Dear colleague,

A chain with two alternating sites per cell can carry a whole number of electrons per drive cycle, and that number can be read from a closed curve in a plane. Below I derive this from the Schrödinger equation and then put numbers into a model of your diatomic conjugated chain.

## 1. Premises and conventions

Each cell $n$ has one orbital $A$ and one orbital $B$; the cell length is $a$. Electrons do not interact, and the two spins have identical Hamiltonians, so I treat one spin:

$$H=\sum_n\Big[(J+\delta)(a_n^\dagger b_n+\text{h.c.})+(J-\delta)(a_{n+1}^\dagger b_n+\text{h.c.})+\Delta(a_n^\dagger a_n-b_n^\dagger b_n)\Big].$$

Here $J>0$ is constant. Replacing $b_n$ by $-b_n$ reverses the sign of both hoppings, so their common sign is a convention.

The pair $(\delta,\Delta)$ depends smoothly on $\tau=t/T$, traces a closed loop for $0\le\tau\le1$, avoids the origin and starts with zero velocity. At $t=0$ the chain is in its ground state at half filling: one electron per cell and spin. The adiabatic limit is $T\to\infty$ at a fixed loop.

The winding number $w$ counts turns around the origin, positive from the $+\delta$ axis towards the $+\Delta$ axis. Particle flow is positive towards increasing $n$.

## 2. Bands and the gap-closing point

On a ring of $N$ cells set $a_n=N^{-1/2}\sum_k e^{ikna}a_k$, likewise for $b_n$, and write $q=ka$. Then

$$H(q)=\begin{pmatrix}\Delta& f\\ f^*&-\Delta\end{pmatrix},\qquad f=(J+\delta)+(J-\delta)e^{-iq}.$$

In Pauli matrices $H(q)=\mathbf d\cdot\boldsymbol\sigma$ with

$$\mathbf d=\big(J+\delta+(J-\delta)\cos q,\ (J-\delta)\sin q,\ \Delta\big).$$

Since $(\mathbf d\cdot\boldsymbol\sigma)^2=|\mathbf d|^2$, the energies are $\pm E$ with $E=|\mathbf d|$. Expanding,

$$|f|^2=2J^2+2\delta^2+2(J^2-\delta^2)\cos q,$$

and $\cos q=\cos^2(q/2)-\sin^2(q/2)$ gives

$$E=\sqrt{\Delta^2+4J^2\cos^2(ka/2)+4\delta^2\sin^2(ka/2)}.$$

All three terms are non-negative. They vanish together only if $\Delta=0$, $\cos(q/2)=0$ and hence $\delta=0$. The origin of the $(\delta,\Delta)$ plane is therefore the one gap-closing point. On our loop $E$ has a positive minimum, because it is continuous on the closed set of all $(q,\tau)$.

## 3. The current through a cell boundary

The bond between $B_n$ and $A_{n+1}$ changes the number on $A_{n+1}$ at the rate

$$\hat I_n=\frac{i}{\hbar}\big[(J-\delta)(a_{n+1}^\dagger b_n+b_n^\dagger a_{n+1}),\,a_{n+1}^\dagger a_{n+1}\big]
=\frac{i}{\hbar}(J-\delta)\big(b_n^\dagger a_{n+1}-a_{n+1}^\dagger b_n\big).$$

This is the particle flow to the right across the cell boundary. Averaging over $n$ and inserting the Fourier sums produces the matrix element $-i(J-\delta)e^{-iq}/\hbar$ between $A$ and $B$, which is $\partial_qf/\hbar$. The translation-invariant state has the same flow through every boundary, so for $N\to\infty$

$$I=\frac{1}{2\pi\hbar}\int_0^{2\pi}dq\,\langle\partial_qH\rangle
=\frac{1}{2\pi\hbar}\int_0^{2\pi}dq\;\partial_q\mathbf d\cdot\mathbf s,\qquad \mathbf s=\langle\boldsymbol\sigma\rangle .$$

## 4. The slowly driven state

Translation invariance conserves $q$, so each $q$ is a separate two-level problem. The Pauli commutators give

$$\hbar\,\dot{\mathbf s}=2\,\mathbf d\times\mathbf s .$$

Let $\mathbf n=\mathbf d/E$. The filled lower band starts at $\mathbf s=-\mathbf n$. Define

$$\mathbf s_1=\frac{\hbar}{2E}\,\mathbf n\times\dot{\mathbf n},\qquad
\mathbf s_2=-\frac{\hbar}{2E}\,\mathbf n\times\dot{\mathbf s}_1 .$$

For any vector $\mathbf v\perp\mathbf n$ one has $\mathbf n\times(\mathbf n\times\mathbf v)=-\mathbf v$. With $\mathbf v=\dot{\mathbf n}$ this yields $2\mathbf d\times\mathbf s_1=-\hbar\dot{\mathbf n}$. Differentiating $\mathbf n\cdot\mathbf s_1=0$ gives $\mathbf n\cdot\dot{\mathbf s}_1=-\dot{\mathbf n}\cdot\mathbf s_1=0$, so $\mathbf v=\dot{\mathbf s}_1$ is also allowed and $2\mathbf d\times\mathbf s_2=\hbar\dot{\mathbf s}_1$.

Now write $\mathbf s=-\mathbf n+\mathbf s_1+\mathbf s_2+\mathbf r$. The equation of motion leaves

$$\hbar\dot{\mathbf r}=2\mathbf d\times\mathbf r-\hbar\dot{\mathbf s}_2 .$$

The first term is perpendicular to $\mathbf r$ and cannot change its length, hence

$$|\mathbf r(t)|\le|\mathbf r(0)|+\int_0^t|\dot{\mathbf s}_2|\,dt'.$$

Each time derivative brings a factor $1/T$, and $E$ is bounded below. So $\mathbf s_2=O(T^{-2})$ and $\dot{\mathbf s}_2=O(T^{-3})$, and the integral is $O(T^{-2})$. The loop starts at rest, so $\mathbf s_1(0)=0$ and $\mathbf r(0)=-\mathbf s_2(0)=O(T^{-2})$. Together $\mathbf s_2+\mathbf r$ is $O(T^{-2})$, uniformly in $q$. Over a time $T$ it transports $O(T^{-1})$ particles, which vanishes in the adiabatic limit.

## 5. The pumped number as a solid angle

Two contributions to $I$ remain.

- From $-\mathbf n$: $\partial_q\mathbf d\cdot\mathbf n=\partial_qE$, whose integral over a full period of $q$ is zero.
- From $\mathbf s_1$: in $\partial_q\mathbf d=(\partial_qE)\mathbf n+E\,\partial_q\mathbf n$ the first part is perpendicular to $\mathbf s_1$. The second gives $\frac{\hbar}{2}\,\partial_q\mathbf n\cdot(\mathbf n\times\dot{\mathbf n})=\frac{\hbar}{2}\,\mathbf n\cdot(\dot{\mathbf n}\times\partial_q\mathbf n)$.

The number pumped per spin in one cycle is therefore

$$Q=\frac1{4\pi}\int_0^T\!dt\int_0^{2\pi}\!dq\;\mathbf n\cdot(\partial_t\mathbf n\times\partial_q\mathbf n).$$

Both $\hbar$ and the speed along the loop have dropped out. With $F_{xy}=\mathbf n\cdot(\partial_x\mathbf n\times\partial_y\mathbf n)$ this is a line integral in the parameter plane:

$$Q=\oint(\mathcal A_\delta\,d\delta+\mathcal A_\Delta\,d\Delta),\qquad
\mathcal A_\delta=\frac1{4\pi}\int_0^{2\pi}\!F_{\delta q}\,dq,\quad
\mathcal A_\Delta=\frac1{4\pi}\int_0^{2\pi}\!F_{\Delta q}\,dq .$$

## 6. Why the shape of the loop drops out

Consider the cyclic sum $\partial_\delta F_{\Delta q}+\partial_\Delta F_{q\delta}+\partial_qF_{\delta\Delta}$. Terms with second derivatives of $\mathbf n$ cancel in pairs. What is left is $3\,\partial_\delta\mathbf n\cdot(\partial_\Delta\mathbf n\times\partial_q\mathbf n)$. This is zero, because all three vectors lie in the plane perpendicular to $\mathbf n$.

Integrate the sum over $q$. The term $\partial_qF_{\delta\Delta}$ disappears by periodicity, and $F_{q\delta}=-F_{\delta q}$, so

$$\partial_\delta\mathcal A_\Delta=\partial_\Delta\mathcal A_\delta$$

everywhere except at the origin. The vector field $(\mathcal A_\delta,\mathcal A_\Delta)$ is thus curl-free on the punctured plane. Let $Q_0$ be its integral over one positive turn around the origin, and let $\varphi$ be the polar angle. The field minus $(Q_0/2\pi)\nabla\varphi$ is curl-free and has zero integral around the origin, so it is a gradient and integrates to zero over every closed loop. Hence

$$Q=Q_0\,w .$$

## 7. One turn pumps one particle

To find $Q_0$, use $F_{xy}=\mathbf d\cdot(\partial_x\mathbf d\times\partial_y\mathbf d)/E^3$; derivatives of $1/E$ drop out because they multiply vectors parallel to $\mathbf d$. Direct multiplication gives

$$E^3F_{\delta q}=-\Delta(J-\delta)(1-\cos q),$$
$$E^3F_{\Delta q}=-(J-\delta)\big[(J-\delta)+(J+\delta)\cos q\big].$$

Shift to $q=\pi+u$ and let a prime denote the derivative with respect to a loop angle $\theta$. Then

$$Q=\frac1{4\pi}\int_0^{2\pi}\!d\theta\int_{-\pi}^{\pi}\!du\,\frac{(J-\delta)\big[(\delta\Delta'-\Delta\delta')(1+\cos u)-J\Delta'(1-\cos u)\big]}{E^3}.\qquad(\ast)$$

Choose the ellipse $2\delta=\rho\cos\theta$, $\Delta=\rho\sin\theta$ with $0<\rho<2J$. It makes one positive turn and has $\delta\Delta'-\Delta\delta'=\rho^2/2$. The numerator becomes

$$(J-\delta)\big[\rho^2\cos^2(u/2)-2J\Delta'\sin^2(u/2)\big].$$

Since $Q_0$ does not depend on $\rho$, I may take $\rho\to0$. Two lower bounds on the energy control the limit. From

$$E^2\ge4J^2\sin^2(u/2)+\rho^2\cos^2(u/2)$$

follow $E\ge\rho$ and $E\ge2J|u|/\pi$.

**Second term.** Because $4J^2\sin^2(u/2)\le E^2$ and $|\Delta'|\le\rho$, its magnitude after division by $E^3$ is at most $(J-\delta)\rho/(2JE)$. The ratio $\rho/E$ never exceeds 1 and tends to zero for each $u\ne0$. By dominated convergence its integral tends to zero.

**First term.** Substitute $u=\rho p/J$. For fixed $p$, $E/\rho\to\sqrt{1+p^2}$ and $(J-\delta)/J\to1$. The integrand is bounded by $2\max(1,2|p|/\pi)^{-3}$, which is integrable, so dominated convergence applies again:

$$\int_{-\pi}^{\pi}du\,\frac{(J-\delta)\rho^2\cos^2(u/2)}{E^3}\;\longrightarrow\;\int_{-\infty}^{\infty}\frac{dp}{(1+p^2)^{3/2}}=2 .$$

The remaining angle integral gives $Q_0=\frac1{4\pi}\cdot2\pi\cdot2=1$. Therefore

$$\boxed{Q=w\quad\text{particles per spin and cycle.}}$$

Reversing the loop, or the positive direction along the chain, reverses the sign. With both spins the chain transports $2w$ electrons, that is, the charge $-2ew$.

## 8. Numbers for a polycarbonitrile-type chain

Take a model chain with alternating carbon ($A$) and nitrogen ($B$) sites and one $\pi$ orbital per site. I assume a mean hopping $J=$ 2.5 eV and a static site-energy parameter $\Delta_c=$ 0.5 eV, which places the nitrogen orbital below the carbon orbital. The drive is

$$\delta=\delta_1\cos\theta,\qquad \Delta=\Delta_c+\Delta_1\sin\theta,$$

with an assumed bond modulation $\delta_1=$ 0.3 eV. I compare two assumed site modulations, $\Delta_1=$ 0.8 eV (loop I) and $\Delta_1=$ 0.2 eV (loop II).

The loop is an ellipse centred at $(0,\Delta_c)$ and crosses the $\Delta$ axis at $\Delta_c\pm\Delta_1$. It encloses the origin if $\Delta_1>\Delta_c$, which holds for loop I and fails for loop II.

For the smallest gap, note that $|\delta|<J$ puts the band minimum at $q=\pi$, where $E^2=\Delta^2+4\delta^2$. With $s=\sin\theta$,

$$E^2-(\Delta_1-\Delta_c)^2=(1+s)\big[2\Delta_c\Delta_1+(4\delta_1^2-\Delta_1^2)(1-s)\big].$$

The bracket is linear in $s$ and positive at $s=\pm1$ for both loops, so the smallest gap is $2|\Delta_1-\Delta_c|$. For the pumped number, the integral over $u$ in $(\ast)$ is expressed by the complete elliptic integrals $K(m)$ and $\mathcal E(m)$ of the first and second kind. With $\beta^2=\Delta^2+4J^2$ and $m=4(J^2-\delta^2)/\beta^2$,

$$Q=\frac1{4\pi}\int_0^{2\pi}\!d\theta\;\frac{8(J-\delta)}{m\beta^3}\Big[(\delta\Delta'-\Delta\delta')\Big(\frac{\mathcal E(m)}{1-m}-K(m)\Big)-J\Delta'\big(K(m)-\mathcal E(m)\big)\Big].$$

Numerical integration over $\theta$ gives the last column:

| Loop | $\Delta_1$ (eV) | Smallest gap (eV) | $w$ | $Q$ from $(\ast)$ |
|---|---|---|---|---|
| I | 0.8 | 0.600 | 1 | 1.0000 |
| II | 0.2 | 0.600 | 0 | 0 |

The two loops have the same smallest gap, yet one pumps and the other does not. What separates them is whether the site modulation overcomes the static offset and carries the loop around the origin.

Loop I and loop II drive opposite flows at $\theta=3\pi/2$, where both have their smallest gap. The plot shows the adiabatic pumping rate $dQ/d(\theta/2\pi)$ per spin over one cycle, with $J=$ 2.5 eV, $\Delta_c=$ 0.5 eV and $\delta_1=$ 0.3 eV for both loops and $\Delta_1$ as in the table. The signed area under each curve is $Q$: for loop I it is 1, while for loop II the backward flow around the smallest gap cancels the forward flow in the rest of the cycle.

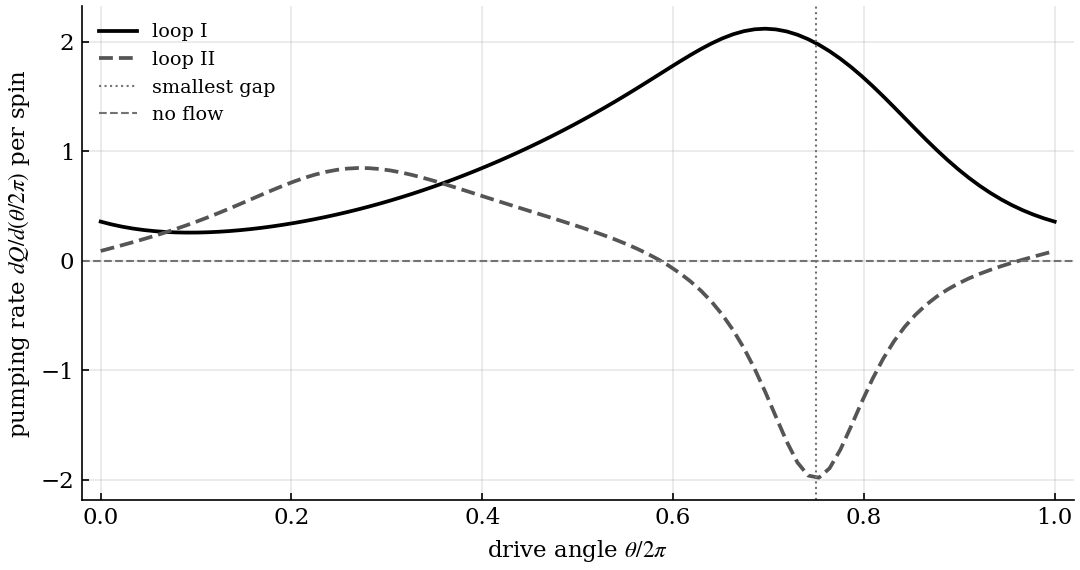

Let the cycle be repeated with period $T=$ 1 ns, after a smooth start. Then $h/T$ is 6.89 × 10⁻⁶ times the smallest gap. A run of $M$ cycles is itself a loop of winding $Mw$, so the adiabatic result per cycle is unchanged. For loop I two electrons per cycle move towards increasing $n$, and the mean electric current has magnitude

$$|I_{\rm el}|=\frac{2e}{T},$$

which is 0.320 nA, directed towards decreasing $n$. For loop II the adiabatic mean current is zero.